Temperature-time trajectory at constant conversion

Premises and conventions

A catalyst loses activity a(t), and its temperature T(t) is raised to hold the conversion fixed. The model describes low-temperature water-gas shift, CO + H₂O → CO₂ + H₂, on Cu/ZnO under these premises:

• Temperature and activity are uniform over the bed. Feed and pressure are fixed, and the reactor is in a quasi-steady state.
• The rate is k(T)·a times a function of composition that does not depend on temperature. The reverse reaction is neglected.
• The activity obeys da/dt = −k_d(T)·aⁿ with a(0) = 1 and T(0) = T₀, and k_d does not depend on composition.
• Both constants follow Arrhenius laws, with molar energies E_A > 0 and E_d > 0 and n ≥ 0. The value of k_d at T₀ is k_d0.

Constant conversion then requires k(T)·a = k(T₀).

Dimensional analysis

The quantities t, k_d0, T, T₀, E_A/R and E_d/R contain two dimensions, time and temperature. They form four groups, to which the pure number n is added:

θ = k_d0·t,  T/T₀,  ε = E_A/(R·T₀),  ρ = E_d/E_A.

The dynamics reduce this set further. Define

λ = (E_A/R)(1/T₀ − 1/T),  μ = ρλ,  m = 1 − n + ρ.

The conversion condition gives a = e^(−λ), and the Arrhenius law gives k_d = k_d0·e^μ. Inserting both into the activity equation yields

dλ/dθ = e^(mλ).

Integration from λ = 0 gives the trajectory:

k_d0·t = (1 − e^(−mλ))/m,  or k_d0·t = λ if m = 0.

Written out for m ≠ 0:

t = {1 − exp[((E_A − nE_A + E_d)/R)(1/T − 1/T₀)]} / [k_d0(1 − n + E_d/E_A)].

Solved for temperature:

T = T₀ / [1 + ln(1 − mθ)/(mε)].

Three groups remain: θ, λ and m. The order n and the ratio ρ act only through m.

One function for all regimes

With z = mλ = (1 − n)λ + μ, the trajectory reads

k_d0·t = λ·φ(z),  φ(z) = (1 − e^(−z))/z,  φ(0) = 1.

Its limits are:

• |z| ≪ 1: φ = 1 − z/2 + …
• z ≫ 1: φ = (1/z)(1 − e^(−z))
• z ≪ −1: φ = (e^|z|/|z|)(1 − e^(−|z|))

The logarithmic slope is φ′/φ = −r(z), with r(z) = 1/z − 1/(e^z − 1) and r(0) = 1/2. Since e^z − 1 > z for z ≠ 0, r is positive. At a fixed final temperature, the time therefore grows with n and falls with E_d.

Short and long times

For small θ,

T = T₀ + (R·T₀²/E_A)·[θ + (m/2 + 1/ε)θ² + …].

The initial heating rate k_d0·R·T₀²/E_A contains neither n nor E_d. These enter through the curvature, whose initial sign changes at m = −2/ε. Differentiating dT/dt once more gives a factor m + 2T/(εT₀). For m ≥ −2/ε the curve thus bends upward at all t > 0. For m < −2/ε it first bends downward and has an inflection at T = |m|E_A/(2R).

At the other end, T → ∞ means λ → ε, not λ → ∞. The Arrhenius laws, extended to all temperatures, make T diverge at

t∞ = (1 − e^(−mε))/(m·k_d0),  or ε/k_d0 if m = 0.

This time is finite for either sign of m. The activity left at that moment is e^(−ε). For m > 0, the time 1/(m·k_d0) is an upper bound that t∞ approaches when mε ≫ 1.

Regimes of each parameter

k_d0: it sets the time scale, and t ∝ 1/k_d0 at fixed T.

Temperature rise, with δ = (T − T₀)/T₀ ≪ 1: k_d0·t = εδ[1 − (1 + mε/2)δ + …].

ε, with n and ρ fixed:
• small: k_d0·t∞ = ε(1 − mε/2 + …)
• large, m > 0: k_d0·t∞ = (1/m)(1 − e^(−mε))
• large, m < 0: k_d0·t∞ = (e^(|m|ε)/|m|)(1 − e^(−|m|ε))

The next three entries hold T, T₀ and the remaining parameters fixed.

E_d:
• small: k_d0·t = λφ(z₀)[1 − μ·r(z₀) + …], z₀ = (1 − n)λ
• large: k_d0·t = (E_A/E_d)[1 + (n − 1)E_A/E_d + …]

E_A:
• small: k_d0·t = λφ(μ)[1 + (n − 1)λ·r(μ) + …]
• large, n < 1: k_d0·t = [1/(1 − n)]·[1 − E_d/((1 − n)E_A) + …]
• any E_A, n = 1: k_d0·t = (E_A/E_d)(1 − e^(−μ))
• large, n > 1: k_d0·t = [e^((n−1)λ−μ)/(n − 1)]·[1 + E_d/((n − 1)E_A) + …]

n:
• small: k_d0·t = λφ(λ + μ)[1 + nλ·r(λ + μ) + …]
• large: k_d0·t = (e^((n−1)λ−μ)/n)[1 + (1 + ρ)/n + …]

Where the crossovers lie

The asymptotes φ = 1 and φ = 1/z meet at z = 1. For either sign of z, the first correction |z|/2 reaches half the leading term at |z| = 1, which serves as the crossover. With the energy B = R/(1/T₀ − 1/T), this condition is

|(1 − n)E_A + E_d| = B.

For t∞ it becomes |m|E_A = R·T₀. A second comparison, E_d against |n − 1|E_A, decides which energy dominates z. For n > 1, their equality is the case m = 0.

Numbers for the model

The run starts at 473 K and ends at a temperature limit of 523 K. The kinetic parameters are assumed: E_A = 80 kJ/mol, E_d = 120 kJ/mol, n = 2 and k_d0 = 3 × 10⁻⁸ s⁻¹. The results belong to this model, not to a measured catalyst.

• Groups: ε = 20.3, ρ = 1.50, m = 0.500.
• Initial heating rate: 6.98 × 10⁻⁷ K/s.
• Activity at the limit: 0.143.
• Time to the limit: 4.15 × 10⁷ s.
• Straight-line estimate from the initial rate: 7.17 × 10⁷ s, longer by a factor of 1.73.
• Formal divergence: t∞ = 6.67 × 10⁷ s, below 1/(m·k_d0) by the fraction e^(−mε) = 3.8 × 10⁻⁵.

The crossover z = 1 is reached at 525 K, above the temperature limit. At the limit itself, B = 41.1 kJ/mol. Varying one parameter at a time, the region |z| < 1 extends

• in n from 1.99 to 3.01,
• in E_d from 38.9 to 121 kJ/mol,
• in E_A from 78.9 to 161 kJ/mol.

The effect of the order, with the other parameters unchanged:

• n = 1: limit after 2.10 × 10⁷ s; t∞ = 2.22 × 10⁷ s
• n = 2: limit after 4.15 × 10⁷ s; t∞ = 6.67 × 10⁷ s
• n = 2.50 (m = 0): limit after 6.48 × 10⁷ s; t∞ = 6.78 × 10⁸ s
• n = 3: limit after 1.10 × 10⁸ s; t∞ = 1.74 × 10¹² s

From n = 1 to n = 3, the time to the limit grows by a factor of 5.21, while t∞ grows by a factor of 7.84 × 10⁴. The order matters more for t∞ because λ has risen from its value at the limit, 1.94, to ε.

The time t needed to reach a temperature T is plotted against T up to the limit for four orders n, with T₀ = 473 K, E_A = 80 kJ/mol, E_d = 120 kJ/mol and k_d0 = 3 × 10⁻⁸ s⁻¹ held fixed. All curves leave T₀ along the straight line given by the initial heating rate, which does not depend on n. They then fan out: the curves for n = 1, n = 2 and n = 2.50 fall below the line, while the curve for n = 3 rises above it.

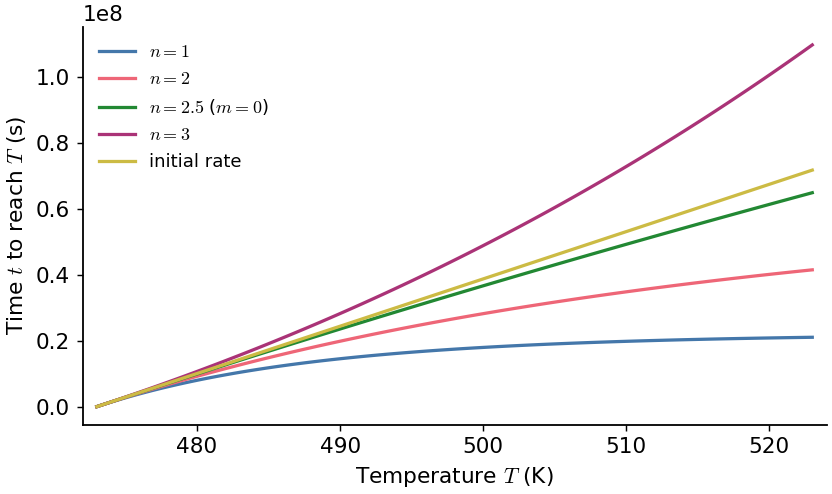

